Dear colleague,

The static polarisability of a closed-shell ion can be enclosed between two bounds without summing over its excited states. The lower bound needs the number of electrons and one ground-state expectation value. The upper bound needs the same expectation value and one excitation energy. I derive both for a general perturbation, specialise them to a uniform electric field, and then evaluate them for a model of the Li$^+$ core.

## Premises and conventions

I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that lengths are in Bohr radii $a_0$ and energies in hartrees $E_h$. The Hamiltonian is $H_0+\lambda V$, with a real parameter $\lambda$, and I assume the following.

1. $H_0$ is self-adjoint and has a normalised, non-degenerate ground state $|0\rangle$ of energy $E_0$, separated from the rest of the spectrum by a gap.
2. $V$ is Hermitian. The vector $V|0\rangle$ is normalisable, has a finite mean value of $H_0$, and is not a multiple of $|0\rangle$.

The eigenstates $|n\rangle$ of $H_0$, with energies $E_n$, form a complete set, and every sum over $n$ includes the integral over the continuum. Angular brackets without state labels denote the expectation value in $|0\rangle$. I write

$$\omega_n=E_n-E_0,\qquad w_n=|\langle n|V|0\rangle|^2\qquad(n\neq0)$$

for the excitation energies and their weights. The weights are non-negative because they are squared moduli, and the $\omega_n$ are positive because $|0\rangle$ is the ground state. Both bounds will follow from these two signs.

## The second-order energy as a moment

Expand the perturbed state and its energy in formal power series,

$$|\psi\rangle=|0\rangle+\lambda|\psi_1\rangle+\lambda^2|\psi_2\rangle+\dots,\qquad E=E_0+\lambda E^{(1)}+\lambda^2E^{(2)}+\dots,$$

with the convention $\langle0|\psi_1\rangle=0$. The terms of first and second order in the Schrödinger equation are

$$(H_0-E_0)|\psi_1\rangle=-(V-E^{(1)})|0\rangle,\tag{1}$$

$$(H_0-E_0)|\psi_2\rangle+(V-E^{(1)})|\psi_1\rangle=E^{(2)}|0\rangle .$$

Projection on $\langle0|$ removes the terms containing $H_0-E_0$ and leaves $E^{(1)}=\langle V\rangle$ and $E^{(2)}=\langle0|V|\psi_1\rangle$. Projection of (1) on an excited state gives $\langle n|\psi_1\rangle=-\langle n|V|0\rangle/\omega_n$. Inserting the complete set between $V$ and $|\psi_1\rangle$ then yields

$$E^{(2)}=-\sum_{n\neq0}\frac{w_n}{\omega_n}.$$

Define the moments of the weights by

$$M_k=\sum_{n\neq0}w_n\,\omega_n^{\,k}.\tag{2}$$

The second-order energy is thus negative, with magnitude $|E^{(2)}|=M_{-1}$. The plan is to find $M_0$ and $M_1$ from the ground state and to bound $M_{-1}$ in terms of them.

## Two moments that need no summation

For $M_0$, add and subtract the term $n=0$ and use completeness:

$$M_0=\sum_{n}\langle0|V|n\rangle\langle n|V|0\rangle-\langle V\rangle^2=\langle V^2\rangle-\langle V\rangle^2.\tag{3}$$

The zeroth moment is the variance of $V$ in the ground state.

For $M_1$, the factor $\omega_n$ is produced by $H_0-E_0$ acting on $|n\rangle$. The term $n=0$ vanishes and may be included, so completeness gives $M_1=\langle V(H_0-E_0)V\rangle$. Now expand the double commutator:

$$[V,[H_0,V]]=2VH_0V-V^2H_0-H_0V^2 .$$

In the ground-state expectation value, $H_0$ in each of the last two terms acts on $|0\rangle$ or $\langle0|$ and becomes $E_0$. The expectation value is therefore $2\langle V(H_0-E_0)V\rangle$, and

$$M_1=\tfrac12\big\langle[V,[H_0,V]]\big\rangle.\tag{4}$$

By the two premises, $M_0$ and $M_1$ are finite and strictly positive. The step to (4) used $H_0|0\rangle=E_0|0\rangle$, so the expectation values in what follows must be taken in the ground state of the same Hamiltonian whose response you want to bound.

## The lower bound

Write the product of two moments as a double sum over $n$ and $m$:

$$M_{k-1}M_{k+1}-M_k^2=\sum_{n,m\neq0}w_nw_m(\omega_n\omega_m)^{k-1}\left(\omega_m^2-\omega_n\omega_m\right).$$

Exchanging the labels $n$ and $m$ leaves the sum unchanged. Averaging the two forms replaces the last bracket by $\tfrac12(\omega_n^2+\omega_m^2-2\omega_n\omega_m)$, so that

$$M_{k-1}M_{k+1}-M_k^2=\tfrac12\sum_{n,m\neq0}w_nw_m(\omega_n\omega_m)^{k-1}(\omega_n-\omega_m)^2\ \ge\ 0.\tag{5}$$

No term on the right is negative. This is the Cauchy–Schwarz inequality for the moments, and it holds for every $k$ for which $M_{k-1}$ and $M_{k+1}$ are finite. The moment $M_{-1}$ is finite, because the gap keeps $1/\omega_n$ bounded and $M_0$ is finite. We may therefore set $k=0$ and divide by $M_1$:

$$|E^{(2)}|\ \ge\ \frac{M_0^2}{M_1}=\frac{M_0}{\bar\omega},\qquad \bar\omega\equiv\frac{M_1}{M_0}.\tag{6}$$

Here $\bar\omega$ is the mean excitation energy formed with the weights $w_n$. Replacing every energy denominator by this mean can thus lower the magnitude of the second-order energy but cannot raise it.

The amount by which the bound falls short is

$$|E^{(2)}|-\frac{M_0^2}{M_1}=\sum_{n\neq0}\frac{w_n}{\omega_n}\left(\frac{\omega_n-\bar\omega}{\bar\omega}\right)^2.\tag{7}$$

To verify this, expand the square. The right side becomes $M_1/\bar\omega^2-2M_0/\bar\omega+M_{-1}$, and its first two terms combine to $-M_0^2/M_1$. The shortfall vanishes precisely when all the weight lies at a single excitation energy.

## The same bound from a variational principle

A second derivation shows you which distortion of the ground state the bound (6) describes. Put $|u\rangle=(V-\langle V\rangle)|0\rangle$, so that (1) reads $(H_0-E_0)|\psi_1\rangle=-|u\rangle$. For a trial vector $|\chi\rangle$ of finite mean energy define the Hylleraas functional

$$J[\chi]=\langle\chi|H_0-E_0|\chi\rangle+2\,\mathrm{Re}\,\langle\chi|u\rangle .$$

Equation (1) gives $\langle\psi_1|H_0-E_0|\psi_1\rangle=-\langle\psi_1|u\rangle=-E^{(2)}$. Expanding the right side of the following relation and using (1) in its cross terms therefore proves that

$$J[\chi]-E^{(2)}=\langle\chi-\psi_1|H_0-E_0|\chi-\psi_1\rangle\ \ge\ 0,$$

where the sign follows because $H_0-E_0$ has no negative spectrum. Choose $|\chi\rangle=c|u\rangle$ with $c$ real. Since $\langle u|u\rangle=M_0$ and $\langle u|H_0-E_0|u\rangle=M_1$,

$$J=c^2M_1+2cM_0 .$$

The minimum lies at $c=-M_0/M_1=-1/\bar\omega$ and has the value $-M_0^2/M_1$. Hence $E^{(2)}\le-M_0^2/M_1$, which is (6) again. The lower bound is the best result obtainable when the first-order change of the state is taken proportional to $(V-\langle V\rangle)|0\rangle$.

## The upper bound

Let $\omega_1$ be the lowest excitation energy that carries non-zero weight, or the lower edge of the weighted spectrum if that begins with a continuum. It is positive by the first premise. Every term that contributes to (2) has $\omega_n\ge\omega_1$, so

$$\frac{M_0}{\omega_1}-|E^{(2)}|=\sum_{n\neq0}\frac{w_n}{\omega_n}\,\frac{\omega_n-\omega_1}{\omega_1}\ \ge\ 0.\tag{8}$$

This difference, too, vanishes precisely when all the weight lies at a single energy. The same ordering of the energies gives $M_1\ge\omega_1M_0$. Together with (6), these inequalities form the chain

$$\frac{M_0^2}{M_1}\ \le\ |E^{(2)}|\ \le\ \frac{M_0}{\omega_1}\ \le\ \frac{M_1}{\omega_1^2}.\tag{9}$$

The ratio of the first upper bound to the lower bound is $\bar\omega/\omega_1$, so the width of the bracket is set by how far the mean excitation energy lies above the lowest one. Both upper bounds remain true if $\omega_1$ is replaced by a smaller positive number, because that replacement increases them. A lower bound on the gap is therefore sufficient input.

## A uniform electric field

I now add a third premise, which specifies the system. It consists of $N$ non-relativistic electrons around a nucleus fixed at the origin, with

$$H_0=-\tfrac12\sum_{i=1}^N\nabla_i^2+U(\mathbf r_1,\dots,\mathbf r_N).$$

The potential $U$ is a multiplicative, spin-independent function, symmetric in the electrons and invariant under their common rotation. It may contain the full Coulomb repulsion between them. A non-degenerate ground state carries a one-dimensional representation of the spatial rotations and of the spin rotations, so it has $L=0$ and spin zero.

An electron has charge $-1$, and its potential energy in a field $F$ along $z$ is $+Fz$. We therefore identify

$$\lambda=F,\qquad V=R_z,\qquad \mathbf R=\sum_{i=1}^N\mathbf r_i .$$

This operator is symmetric in the electrons and maps antisymmetric states to antisymmetric states, so the completeness used above is that of the states allowed by the Pauli principle. I define the static polarisability $\alpha$ by writing the second-order term of the energy as $-\tfrac12\alpha F^2$. Thus $\alpha=2M_{-1}$.

The oscillator strength of the transition to the individual state $|n\rangle$, and the sums formed from it, are defined by

$$f_n=2\omega_n|\langle n|R_z|0\rangle|^2,\qquad S(k)=\sum_{n\neq0}f_n\,\omega_n^{\,k}=2M_{k+1}.$$

In this convention $\alpha=S(-2)$. All $f_n$ from the ground state are non-negative, and (5), with its index shifted by one, becomes

$$S(k)^2\le S(k-1)\,S(k+1).\tag{10}$$

It remains to evaluate $S(0)$ and $S(-1)$. For any $V$ that is a function of the positions, $U$ commutes with $V$, and the product rule applied to the kinetic energy gives

$$[H_0,V]=-\sum_i\left(\tfrac12(\nabla_i^2V)+(\nabla_iV)\cdot\nabla_i\right).$$

The first term in the bracket is multiplicative and drops out of a further commutator with $V$. For the second, use $[V,\nabla_i]=-(\nabla_iV)$. The result is

$$[V,[H_0,V]]=\sum_i|\nabla_iV|^2 .$$

For $V=R_z$ each gradient is a unit vector, and the sum equals $N$. Equation (4) then gives the Thomas–Reiche–Kuhn sum rule,

$$S(0)=2M_1=N.\tag{11}$$

Rotational invariance of the ground state implies $\langle R_z\rangle=0$ and $\langle R_x^2\rangle=\langle R_y^2\rangle=\langle R_z^2\rangle$. Equation (3) therefore gives

$$S(-1)=2M_0=\tfrac23\langle R^2\rangle,\qquad \langle R^2\rangle=\sum_i\langle r_i^2\rangle+2\sum_{i<j}\langle\mathbf r_i\cdot\mathbf r_j\rangle.\tag{12}$$

The quantity $\langle R^2\rangle$ is the mean square of the summed position vector, and it includes the pair terms displayed in (12).

Setting $k=-1$ in (10) gives $\alpha\ge S(-1)^2/S(0)$, and twice the middle inequality of (9) gives $\alpha\le S(-1)/\omega_1$. With (11) and (12) we arrive at the result:

$$\boxed{\ \frac{4\langle R^2\rangle^2}{9N}=\frac{S(-1)^2}{S(0)}\ \le\ \alpha\ \le\ \frac{S(-1)}{\omega_1}=\frac{2\langle R^2\rangle}{3\omega_1}\ }\tag{13}$$

The left side is the Kirkwood lower bound and the right side is the gap upper bound. They hold under the three premises stated. The last member of (9) adds a weaker upper bound that needs no wave function:

$$\alpha\le\frac{N}{\omega_1^2}.\tag{14}$$

The vector $R_z|0\rangle$ has $L=1$ and spin zero. Consequently $\omega_1$ is the lowest dipole-allowed excitation energy, belonging to a singlet P state, and any triplet or S level below it has no effect on the bound.

The numerical coefficients in (13) cannot be improved under these premises. Two non-interacting electrons in the potential $U=\tfrac12\Omega^2(r_1^2+r_2^2)$ have a non-degenerate singlet ground state. Completing the square in $\tfrac12\Omega^2z_i^2+Fz_i$ gives the energy shift $-F^2/(2\Omega^2)$ for each electron, so $\alpha=2/\Omega^2$. This system has $\langle R^2\rangle=3/\Omega$ and $\omega_1=\Omega$, and both sides of (13) equal $2/\Omega^2$.

## The result in laboratory terms

The atomic unit of polarisability is $4\pi\varepsilon_0a_0^3$. Let $\alpha'=\alpha_{\rm SI}/(4\pi\varepsilon_0)$ be the polarisability volume, let $\langle R^2\rangle$ carry its dimension of area, and let $\Delta E_1$ be the energy $\omega_1$ in laboratory units. Restoring the units in (13), with $E_ha_0=e^2/(4\pi\varepsilon_0)$, gives

$$\frac{4\langle R^2\rangle^2}{9Na_0}\ \le\ \alpha'\ \le\ \frac{e^2}{4\pi\varepsilon_0}\,\frac{2\langle R^2\rangle}{3\,\Delta E_1}.\tag{15}$$

You can also read (13) in the opposite direction. Solving each inequality for $\langle R^2\rangle$ gives, in atomic units,

$$\tfrac32\,\omega_1\alpha\ \le\ \langle R^2\rangle\ \le\ \tfrac32\sqrt{N\alpha}.$$

For a system that satisfies the premises, your measurements of the polarisability and of the onset of dipole absorption (first line or continuum edge) thus enclose a ground-state expectation value that contains the pair correlation of the electrons.

## Numerical illustration: the Li$^+$ core

Take $N$ = 2 electrons and a nuclear charge $Z$ = 3, with the Coulomb Hamiltonian

$$H_C=\sum_{i=1}^2\left(-\tfrac12\nabla_i^2-\frac{Z}{r_i}\right)+\frac1{r_{12}} .$$

To apply (13) we need a Hamiltonian together with its ground state, so I construct a solvable model from $H_C$. Place both electrons, in a spin singlet, in the orbital

$$\phi(r)=\left(\frac{\zeta^3}{\pi}\right)^{1/2}e^{-\zeta r},\qquad \langle r^j\rangle_\phi=\frac{(j+2)!}{2\,(2\zeta)^j}.$$

Each electron has kinetic energy $\zeta^2/2$ and nuclear attraction energy $-Z\zeta$. The charge cloud of one electron gives the other a potential energy $[1-(1+\zeta r)e^{-2\zeta r}]/r$, whose average over $\phi^2$ is $5\zeta/8$. The mean value of $H_C$ is therefore $\zeta^2-2Z\zeta+5\zeta/8$. Its minimum lies at $\zeta=Z-5/16$ and equals $-\zeta^2$.

**The model.** I replace the repulsion by an assumed constant screening of the nucleus and give the screening constant this variational value, 0.3125. Then $\zeta$ = 2.6875 and

$$H_0=\sum_{i=1}^2h_i,\qquad h=-\tfrac12\nabla^2-\frac{\zeta}{r}.$$

The one-electron levels are $-\zeta^2/(2\nu^2)$, with principal quantum number $\nu$. The singlet $\phi(r_1)\phi(r_2)$ is the non-degenerate ground state of this $H_0$, and all three premises are met.

**The lower bound.** In the product state the pair term of (12) factorises into $\langle\mathbf r_1\rangle\cdot\langle\mathbf r_2\rangle=0$. With $\langle r^2\rangle_\phi=3/\zeta^2$ we obtain

$$\langle R^2\rangle=\frac{6}{\zeta^2},\qquad S(-1)=\frac4{\zeta^2},\qquad \frac{S(-1)^2}{S(0)}=\frac8{\zeta^4}.$$

Numerically, $\langle R^2\rangle$ = 0.831 $a_0^2$. The mean excitation energy is $\bar\omega=S(0)/S(-1)=\zeta^2/2$, or 3.61 $E_h$.

**The upper bound.** The operator $R_z$ promotes one electron to a p orbital. The lowest such orbital is $\phi_{2p}=(\zeta^5/32\pi)^{1/2}\,z\,e^{-\zeta r/2}$, and its dipole matrix element is

$$d=\int\phi_{2p}\,z\,\phi\;d^3r=\frac{2^7\sqrt2}{3^5\,\zeta}.$$

Since $d$ is non-zero, $\omega_1=\tfrac12\zeta^2(1-\tfrac14)=3\zeta^2/8$, which is 2.71 $E_h$ or 73.7 eV. The gap bound is

$$\frac{S(-1)}{\omega_1}=\frac{32}{3\zeta^4}.$$

The normalised singlet 1s2p state has the matrix element $\sqrt2\,d$ with the ground state, so its oscillator strength is $4\omega_1d^2$ = 0.832. This is less than the total $S(0)=2$. The remainder lies at higher energies, and by (7) and (8) both inequalities are strict.

**The polarisability of the model.** Equation (1) can be solved in closed form here, which lets you see where $\alpha$ lies inside the bracket. For a function $g(\mathbf r)$, the product rule and $\nabla\phi=-\zeta\phi\,\hat{\mathbf r}$ give

$$\left(h+\tfrac12\zeta^2\right)(g\phi)=\left(-\tfrac12\nabla^2g+\zeta\,\frac{\partial g}{\partial r}\right)\phi .$$

The bracket on the right equals $\zeta z/r$ for $g=z$, and $2\zeta z-2z/r$ for $g=zr$. In the combination

$$g=-\frac{z}{\zeta^2}\left(1+\frac{\zeta r}{2}\right)$$

the terms in $z/r$ cancel and the bracket equals $-z$. Hence $\psi_1=[g(\mathbf r_1)+g(\mathbf r_2)]\,\phi(r_1)\phi(r_2)$ solves (1), and its odd parity makes it orthogonal to the ground state. In $E^{(2)}=\langle0|R_z|\psi_1\rangle$ the terms that mix the two electrons vanish by parity. The angular average of $z^2$ is $r^2/3$, and $\langle r^3\rangle_\phi=15/(2\zeta^3)$, so

$$\alpha=-2E^{(2)}=-4\langle zg\rangle_\phi=4\left(\frac{\langle r^2\rangle_\phi}{3\zeta^2}+\frac{\langle r^3\rangle_\phi}{6\zeta}\right)=\frac9{\zeta^4}.$$

The trial vector behind the Kirkwood bound corresponds to $g=-z/\bar\omega=-2z/\zeta^2$, which replaces the radial factor $1+\zeta r/2$ by the constant 2.

The three results follow, with the bounds on the volume taken from (15).

| Quantity in the model | Formula | Atomic units | Volume $\alpha'$ in Å$^3$ |
|---|---|---|---|
| Kirkwood lower bound | $8/\zeta^4$ | 0.153 | 0.0227 |
| Polarisability | $9/\zeta^4$ | 0.173 | 0.0256 |
| Gap upper bound | $32/(3\zeta^4)$ | 0.204 | 0.0303 |

The lower bound lies 11.1 per cent below the polarisability and the upper bound 18.5 per cent above it. Their ratio is $\bar\omega/\omega_1=4/3$, independently of $\zeta$. The entries of the table rest on the assumed screening and belong to the model.

Compared with the exact $g$, the Kirkwood choice $g=-z/\bar\omega$ distorts the orbital too much inside $r=2/\zeta$ = 0.744 $a_0$ and too little outside, as the figure shows through the radial integrand of $-4\langle zg\rangle_\phi$ at $\zeta$ = 2.6875. The choice $g=-z/\omega_1$ gives the gap bound, so the areas under the three curves are the three values in atomic units in the table. Each bounding curve crosses the exact one: the inequalities hold for the integrals, but not at every radius.

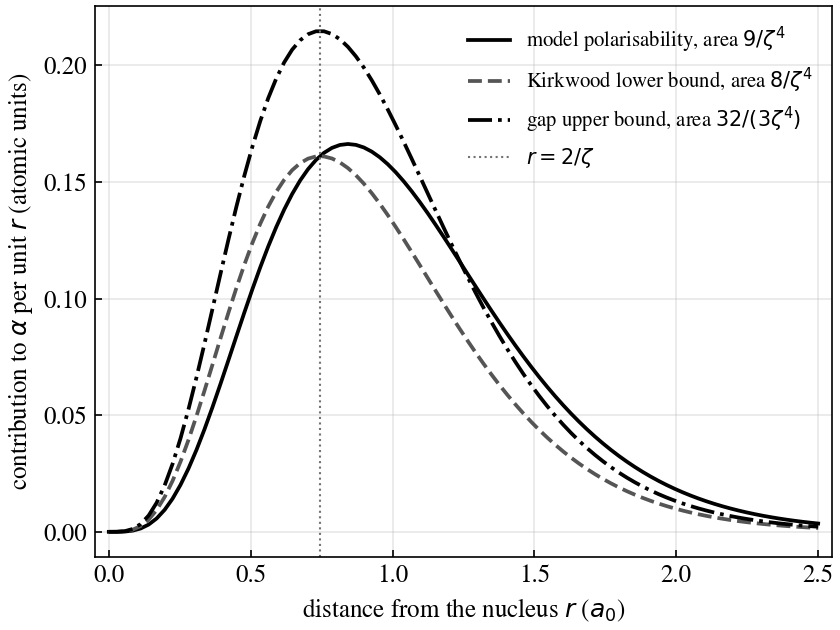

**A bound with the repulsion retained.** Equation (14) gives you a statement about $H_C$ itself. Without the positive operator $1/r_{12}$, the lowest level would be the non-degenerate 1s$^2$ state at $-Z^2$, and the next would lie at $-5Z^2/8$. By the min–max principle, adding a positive operator cannot lower any level, so $H_C$ has at most one state below $-5Z^2/8$, which is −5.625 $E_h$. The variational energy $-\zeta^2$, which is −7.223 $E_h$, lies below that value. The ground state of $H_C$ therefore exists, is non-degenerate, and is separated from the rest of the spectrum by at least

$$\Delta=\left(Z-\tfrac5{16}\right)^2-\tfrac58Z^2 .$$

This establishes the first premise, and the exponential decay of Coulomb bound states below the continuum (the Combes–Thomas theorem) supplies the second. Since $\omega_1\ge\Delta$ and $\Delta$ = 1.598 $E_h$, the Li$^+$ core described by $H_C$ obeys $\alpha\le2/\Delta^2$, which is 0.784 atomic units or 0.116 Å$^3$, with no assumption about screening.